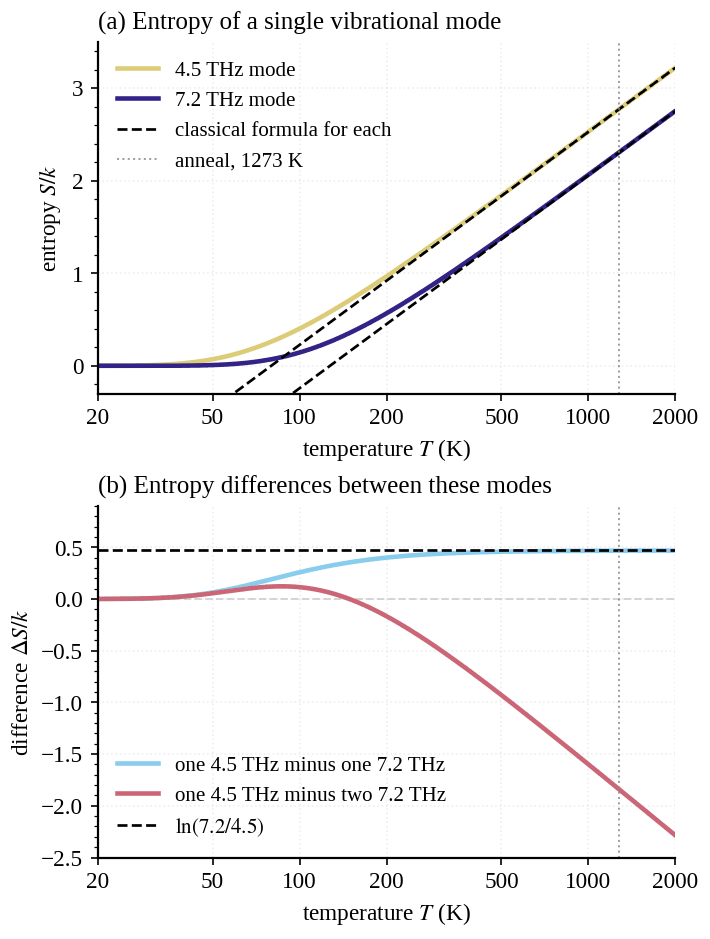

Start with one harmonic vibration of frequency $f$. Its energy levels are evenly spaced by $hf$, so its entropy $S$ depends only on how the thermal energy $kT$ compares with that spacing. When $kT\ll hf$, only the lowest level is occupied and the entropy vanishes. This is the flat left end of both solid curves in panel (a).

**A second frequency adds a shift.** Since only $T/f$ matters, the stiffer mode must repeat the softer mode's history at temperatures $7.2/4.5=1.6$ times higher. On a logarithmic axis, a constant factor is a constant sideways distance. Follow the height $S/k=1$ from the yellow curve to the dark blue one and divide the two temperatures to check it.

**Heat adds a slope.** Once $kT$ exceeds $hf$, the number of levels within reach grows in proportion to $kT/hf$, and the entropy approaches

$$\frac{S}{k}=1+\ln\frac{kT}{hf}.$$

Each doubling of temperature now adds $\ln 2\approx0.7$, whatever the frequency. Hence the dashed lines are straight and parallel. Their descent below zero marks where this classical formula fails: a set of discrete levels cannot have negative entropy.

**Subtracting one mode from one mode removes the temperature.** Two parallel lines keep a fixed vertical separation, here $\ln 1.6\approx0.47$. The light blue curve in panel (b) settles at this value. Both $T$ and Planck's constant have cancelled, leaving only the ratio of frequencies.

**Subtracting two modes from one brings it back.** One stiff oscillator now has no partner. At high temperature the salmon curve therefore falls by about 0.7 per doubling, as you can check between 1000 and 2000 K. Its small hump at low temperature has a quantum origin: the soft mode gains entropy while the two stiff ones are still nearly frozen. The curve returns to zero where, in panel (a), yellow stands exactly twice as high as dark blue.

**The dotted line shows what a miscount costs.** At 1273 K, measure the vertical gap between the two solid curves in (b). The same number appears in (a), as the height of the dark blue curve: it is the whole entropy of the unpaired oscillator.

This matters for crystal defects. The frequencies belong to one short-wavelength shear vibration, at 7.2 THz in a simple spring model of silicon and about 4.5 THz in silicon itself; both are held fixed as temperature changes. A cell with a vacancy has three fewer modes than the perfect cell. Since the equilibrium vacancy concentration contains $e^{S_f/k}$, where $S_f$ is the formation entropy, each unmatched mode like the stiff one here would make the predicted concentration too small by a factor of about ten at the anneal. Match the number of modes first; then the difference measures how the defect changes the vibrations.